Dear colleague,

Six pseudospins on one hexagon suffice to produce the ring exchange of quantum spin ice, and four link variables at one wavevector suffice to produce its photon. Both small problems can be solved in closed form. The setting is that of Pr$_2$Zr$_2$O$_7$, non-Kramers doublets on a pyrochlore lattice, but the couplings below are parameters of a model magnet, so the numbers describe the model and not the compound.

## Hamiltonian and conventions

Each site carries a pseudospin one half. $S^z$ is measured along the local threefold axis and is odd under time reversal, while $S^x$ and $S^y$ are even. Time reversal therefore forbids bond terms that contain one $S^z$ and one transverse component. I also set the terms $S^+S^+$ and $S^-S^-$ to zero and keep nearest neighbours, each bond counted once:

$$H=J_{zz}\sum_{\langle ij\rangle}S^z_iS^z_j-J_\pm\sum_{\langle ij\rangle}\left(S^+_iS^-_j+S^-_iS^+_j\right),\qquad J_{zz}>0 .$$

The sign of $J_\pm$ is free, and $x=J_\pm/J_{zz}$. Spin operators are dimensionless.

Let $Q_t$ be the sum of $S^z$ over the four sites of tetrahedron $t$. Every bond belongs to one tetrahedron, so the first term equals $\tfrac12J_{zz}\sum_tQ_t^2$ plus a constant. Its ground states have $Q_t=0$ everywhere: two spins up and two down on each tetrahedron. These are the ice states. A tetrahedron with $Q_t=\pm1$ costs $J_{zz}/2$.

## Why a hexagon is enough

Two ice states differ by closed loops of alternating spins. The shortest such loop has six sites, and one exchange term flips two spins. Ice states are therefore first connected at third order in $J_\pm$.

The three exchanges must cover the six sites in nearest-neighbour pairs. The hexagon has two such pairings, and each can be carried out in $3!$ orders, which makes 12 paths. After the first exchange two tetrahedra carry $Q=\pm1$, at a cost $J_{zz}$. The second exchange moves one of these charges, and the cost remains $J_{zz}$. The third removes both. Each path contributes $(-J_\pm)^3/(-J_{zz})^2$, so that

$$H_{\rm ring}=-g\sum_{\rm hexagons}W,\qquad W=S_1^+S_2^-S_3^+S_4^-S_5^+S_6^-+{\rm h.c.},\qquad g=\frac{12J_\pm^3}{J_{zz}^2}.$$

The diagonal terms up to this order are constants. At second order each tetrahedron has four antiparallel bonds that can exchange and return. At third order a return requires a triangle of bonds, which lies inside one tetrahedron, and all ice tetrahedra are equivalent under permutation of their sites.

To check the factor 12 and the sign without perturbation theory, freeze all spins outside one flippable hexagon. In each of its six tetrahedra the two ring spins are antiparallel, so the two frozen spins are antiparallel too and exert no net field. What remains is a closed ring of six spins with the Hamiltonian $H$ on its six bonds.

## Exact solution of the ring

The two ice states of the ring are the alternating states $A$ and $B$, with Ising energy $-3J_{zz}/2$. I measure energies from there, in units of $J_{zz}$, and call the result $E$.

The exchange term acts on $A$ as follows.

- It connects $A$ to six states with one adjacent pair up and one adjacent pair down. They have Ising energy 1. Let $a$ be their normalised sum.
- It connects each of these six states back to $A$, to two of the corresponding states built from $B$, and to one state with three adjacent spins up and three down.
- Three states of the last kind are reached from the $A$ side. They have Ising energy 2. Let $\alpha$ be their normalised sum.

The same holds for $B$, with sums $b$ and $\beta$. The nonzero matrix elements of the exchange term, in units of $J_{zz}$, are

$$\langle A|V|a\rangle=-\sqrt6\,x,\qquad \langle a|V|\alpha\rangle=-\sqrt2\,x,\qquad \langle a|V|b\rangle=-2x,$$

together with their partners on the $B$ side. Even and odd combinations of the two sides, labelled $\sigma=\pm1$, decouple:

$$M_\sigma=\begin{pmatrix}0&-\sqrt6x&0\\-\sqrt6x&1-2\sigma x&-\sqrt2x\\0&-\sqrt2x&2\end{pmatrix}.$$

Since $\sigma$ appears through the product $\sigma x$ once the signs of basis states are chosen suitably, one function gives both levels. For $\sigma=+1$ the characteristic equation is

$$E^3-(3-2x)E^2+(2-4x-8x^2)E+12x^2=0,$$

and its lowest root is

$$e(x)=1-\frac{2x}{3}-\frac23\sqrt{3+28x^2}\,\cos\!\left[\frac13\arccos\frac{80x^3+54x^2-18x}{(3+28x^2)^{3/2}}\right].$$

The lowest odd level is $e(-x)$. Every ring state other than $A$ and $B$ has at least two parallel bonds and costs at least $J_{zz}$ at $x=0$, so for small $|x|$ these two levels are the lowest of the ring.

In the space of $A$ and $B$, the operator $W$ exchanges the two states. Its eigenvalue is $+1$ for the even combination and $-1$ for the odd one. A term $-gW$ puts these at $-g$ and $+g$. I therefore define the ring amplitude by half the splitting:

$$\frac{g_6}{J_{zz}}=\frac{e(-x)-e(x)}2 .$$

For the expansion, write the characteristic equation as

$$E=-\frac{6x^2}{1-2x-E-2x^2/(2-E)}$$

and iterate from $E=0$. This gives

$$e(x)=-6x^2-12x^3+6x^4+144x^5+O(x^6),$$

$$\frac{g_6}{J_{zz}}=12x^3-144x^5+O(x^7).$$

The cubic term is the general third-order result, with its factor and its sign. The agreement has a simple cause: every third-order path that flips a hexagon uses bonds of that hexagon alone. The quintic term is derived here for the isolated ring, whose outer spins cannot move, and I make no claim for it on the lattice.

## Numbers for the ring

Take an assumed Ising coupling $J_{zz}=$ 0.2 meV and an assumed exchange $J_\pm=$ 0.02 meV, so $x=$ 0.100. The third-order formula gives $g=$ 0.00240 meV. The closed form gives the levels $J_{zz}e(x)=$ −0.0140 meV and $J_{zz}e(-x)=$ −0.00969 meV, hence $g_6=$ 0.00213 meV. Two smaller assumed ratios show the approach to the cubic law:

| $x$ | $12x^3$ | $g_6/J_{zz}$ | $g_6/(12x^3J_{zz})$ |
|---|---|---|---|
| 0.02 | 9.60 × 10⁻⁵ | 9.55 × 10⁻⁵ | 0.9952 |
| 0.05 | 0.00150 | 0.00146 | 0.9705 |
| 0.100 | 0.0120 | 0.0107 | 0.8884 |

In all three rows the ring amplitude lies below the cubic law, as the negative quintic term requires.

The closed-form ring amplitude is compared here with the cubic law and with the expansion through fifth order, all in units of $J_{zz}$ and as functions of $x>0$. The three curves merge at small $x$. As $x$ grows, the cubic law rises well above the closed form, while the fifth-order expansion follows it further and then falls below it.

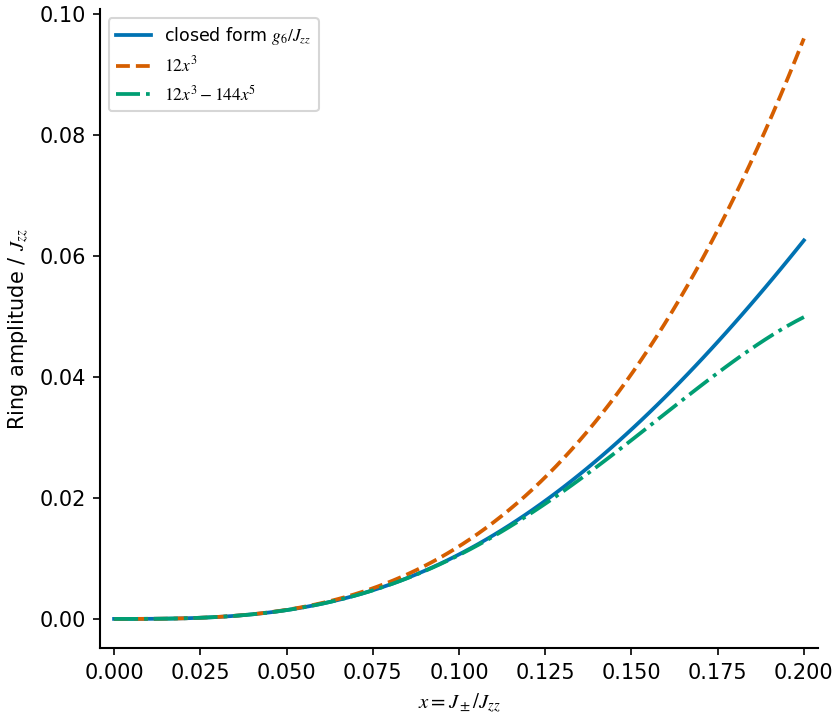

Reversing $J_\pm$ changes $x$ into $-x$. The even level and the odd level trade places, and the ground state of the ring then has $W=-1$ within the two ice states.

## From flips to a gauge field

Orient every link of the diamond lattice, whose vertices are the tetrahedron centres, from an up tetrahedron to a down tetrahedron. Put $E=S^z$ on the link; from here on $E$ is this field and no longer the ring energy. The ice rule $Q_t=0$ says that $E$ has zero lattice divergence. Represent $S^\pm$ by $e^{\pm iA}$ with $[A,E]=i$. The angle $A$ is defined modulo $2\pi$, which makes the theory compact. Around a hexagon the links are traversed alternately along and against their orientation, so $W$ becomes $2\cos\Phi$, where $\Phi$ is the lattice curl of $A$.

For a spin one half, $E^2=1/4$ is a constant. The long-wavelength theory replaces this hard restriction by an energy with an effective stiffness $U>0$:

$$H_{\rm eff}=\frac U2\sum_{\rm links}E^2-2g\sum_{\rm hexagons}\cos\Phi .$$

My premises are that the magnet is in its Coulomb phase, that flux fluctuations are small, and that neither charges $Q_t$ nor $2\pi$ flux defects are thermally excited.

For $J_\pm>0$ we have $g>0$, and the cosine term is lowest at $\Phi=0$. For $J_\pm<0$ we have $g<0$, and it is lowest at $\Phi=\pi$. This is the lattice form of the exchange of levels in the ring.

A uniform $\pi$ flux can be realised explicitly. Number the sublattices 0 to 3, with axes

$$\mathbf e_0=(1,1,1),\quad \mathbf e_1=(1,-1,-1),\quad \mathbf e_2=(-1,1,-1),\quad \mathbf e_3=(-1,-1,1).$$

With cubic cell edge $a$, place the up tetrahedra at $\sum_in_i\mathbf b_i$, where $\mathbf b_i=\tfrac a4(\mathbf e_i-\mathbf e_0)$ and $i=1,2,3$. Multiply $S^\pm$ by $(-1)^{n_1}$ on sublattice 2 and by $(-1)^{n_1+n_2}$ on sublattice 3. This is a rotation by $\pi$ about $z$ on selected sites.

A hexagon contains three sublattices $l,m,n$, each twice, and its two sites of sublattice $l$ belong to up tetrahedra separated by $\pm\tfrac a4(\mathbf e_m-\mathbf e_n)$. In the hexagons $\{1,2,3\}$ and $\{0,1,2\}$ the sign comes from sublattice 2; in $\{0,1,3\}$ and $\{0,2,3\}$ it comes from sublattice 3. Thus $W\to-W$ on every hexagon. The spectrum of $H_{\rm ring}$ is the same for $g$ and $-g$, while the flux differs by $\pi$.

## The photon from four links

Let $\varphi$ be the deviation of $\Phi$ from its preferred value. To second order, $-2g\cos\Phi=-2|g|+|g|\varphi^2$. At wavevector $\mathbf k$ there are four link variables $A_n$, measured from the chosen flux background, and four hexagons, labelled by the sublattice $m$ that they lack. The two links of type $n$ sit at $\pm\mathbf d_{mn}$ from the hexagon centre and enter the curl with opposite signs:

$$\varphi_m=i\sum_nS_{mn}A_n,\qquad S_{mn}=2\sin(\mathbf k\cdot\mathbf d_{mn}),\qquad \mathbf d_{mn}=\frac a8\,\mathbf e_m\times\mathbf e_n .$$

With $\mathbf p=\mathbf ka/4$ the matrix $iS$ is Hermitian, and its characteristic polynomial is $\lambda^2(\lambda^2-\zeta^2)$, where

$$\zeta^2=4\big[\sin^2(p_y-p_z)+\sin^2(p_z-p_x)+\sin^2(p_x-p_y)$$
$$\qquad\qquad+\sin^2(p_x+p_y)+\sin^2(p_x+p_z)+\sin^2(p_y+p_z)\big].$$

The two zero eigenvalues are gauge changes, one for each of the two vertices in the primitive cell. For example, $A_n\propto e^{i\mathbf p\cdot\mathbf e_n/2}$ has no curl. The eigenvalues $\pm\zeta$ belong to two transverse polarisations.

The equations of motion are $\hbar\dot A=UE$ and $\hbar\dot E=-2|g|\,{\rm curl}^\dagger{\rm curl}\,A$. Since ${\rm curl}^\dagger{\rm curl}$ has the eigenvalue $\zeta^2$ twice,

$$\hbar\omega=\sqrt{2|g|U}\;\zeta(\mathbf k)$$

for both polarisations. At small $\mathbf k$ the six squares add up to $4p^2$. Then $\zeta^2=16p^2=k^2a^2$ in every direction, and

$$\omega=ck,\qquad c=\frac a\hbar\sqrt{2|g|U}.$$

Along a cubic axis the dispersion simplifies to $\hbar\omega=4\sqrt{2|g|U}\,|\sin(ka/4)|$.

## Heat capacity

Two modes with $\omega=ck$ give, when $k_BT$ is much smaller than $\sqrt{2|g|U}$,

$$\frac CV=\frac{k_B}{\pi^2}\left(\frac{k_BT}{\hbar c}\right)^3\int_0^\infty\frac{y^4e^y}{(e^y-1)^2}\,dy=\frac{4\pi^2}{15}\,k_B\left(\frac{k_BT}{\hbar c}\right)^3,$$

because the integral equals $4\pi^4/15$. This is the photon contribution alone; phonons and nuclear spins are outside the model.

For numbers, assume a cubic edge $a=$ 1.0 nm and a stiffness $U=$ 0.0005 meV, and use the third-order $g$ from above. Then $\sqrt{2gU}=$ 0.00155 meV, and $c=$ 2.35 m/s. At $k=2\pi/a$ along a cubic axis the photon energy is 0.00620 meV.

At $T=$ 0.001 K the thermal energy is less than a tenth of $\sqrt{2gU}$. The photon heat capacity is 4.53 × 10⁻⁴ $k_B$ per cubic cell. With 16 spins in that cell, this is 2.35 × 10⁻⁴ J/(mol K) per mole of spins.

The ring shows what the lattice adds. An isolated hexagon is a two-level system with splitting $2g_6$, and its heat capacity at low temperature is

$$C_6=k_B\left(\frac{g_6}{k_BT}\right)^2{\rm sech}^2\frac{g_6}{k_BT}.$$

A cubic cell contains 16 hexagons. Treated as independent, they would give 1.27 × 10⁻¹⁷ $k_B$ per cell at the same temperature, far below the photon value. The isolated hexagon has a gap. Hexagons that share links have the linear modes found above, and these turn the exponential law into $T^3$.

## What a measured $T^3$ term would tell you

Suppose you have isolated a photon term $C/V=\beta_TT^3$ in a sample to which the premises apply. The speed follows without knowledge of $g$ or $U$:

$$c=\frac{k_B}\hbar\left(\frac{4\pi^2k_B}{15\,\beta_T}\right)^{1/3}.$$

With $J_{zz}$ and $|J_\pm|$ known and $|x|$ small, the ring formula supplies $|g|$, and then $U=(\hbar c/a)^2/(2|g|)$.

The coefficient $\beta_T$ depends on $|g|$, so within this theory it cannot distinguish the two flux states. That distinction needs the sign of $J_\pm$: positive for zero flux, negative for $\pi$ flux.